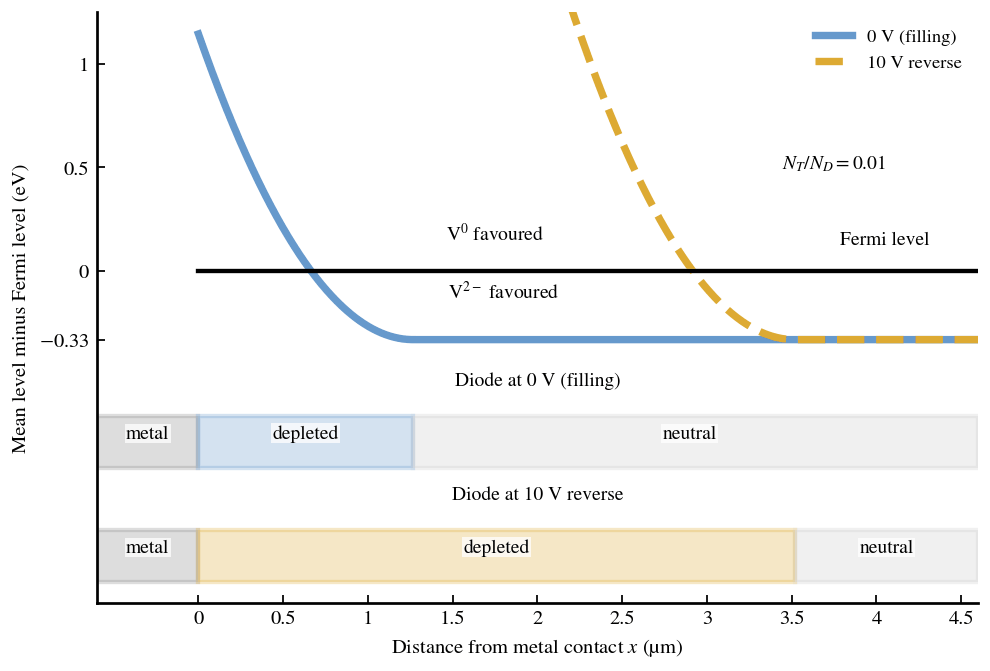

**Exercise**

A model n-type 4H-SiC Schottky diode contains carbon vacancies at density $N_T$ and net shallow donors at density $N_D$. Each vacancy holds two extra electrons (V²⁻) or none (V⁰); V⁻ is rare enough to neglect. The bands are calculated with an abrupt depletion edge, ignoring the electron tail.

The diode is held at 0 V until the vacancies reach equilibrium, then returned to 10 V reverse bias. The capacitance is measured at a frequency too high for the vacancies to follow.

1. Estimate the relative difference between the capacitance just after the return and its final value.
2. Some vacancies in the reverse-bias depletion region never change charge. Where are those that cost the most signal?

**Solution**

**1.** A vacancy contributes if its level lies below the Fermi level during filling and above it under reverse bias. These vacancies lie between the zero crossings of the two curves, at $x_1\approx0.7$ µm (blue) and $x_2\approx2.9$ µm (yellow). The lower bar puts the reverse-bias depletion edge at $W\approx3.5$ µm.

Charge at depth $x$ contributes to the voltage drop in proportion to $x$. Just after the return, the trapped electrons cancel donor charge $2qN_T$ per volume between the crossings. To keep the voltage fixed, the edge must move outwards by $\Delta W$:

$$N_D W\,\Delta W\approx\int_{x_1}^{x_2}2N_T\,x\,dx=N_T\,(x_2^2-x_1^2).$$

Since $C\propto1/W$,

$$\frac{\Delta C}{C}\approx-\frac{N_T}{N_D}\,\frac{x_2^2-x_1^2}{W^2}=-0.01\times\frac{2.9^2-0.7^2}{3.5^2}\approx-0.65\,\%.$$

The capacitance starts low and rises as the electrons leave.

**2.** If every vacancy out to $W$ switched, the step would be $-1$ %. Two layers are missing, and they are almost equally thick:

- Next to the metal, vacancies stay V⁰: $0.7^2/3.5^2\approx4$ % of the full signal.
- Just inside the depletion edge, they stay V²⁻: $(3.5^2-2.9^2)/3.5^2\approx31$ %.

The edge layer costs about eight times as much, because its charge sits farther from the metal. For the same reason, the yellow crossing needs the more careful reading: an error of 0.1 µm there changes the step by about 7 %, against about 2 % at the blue one.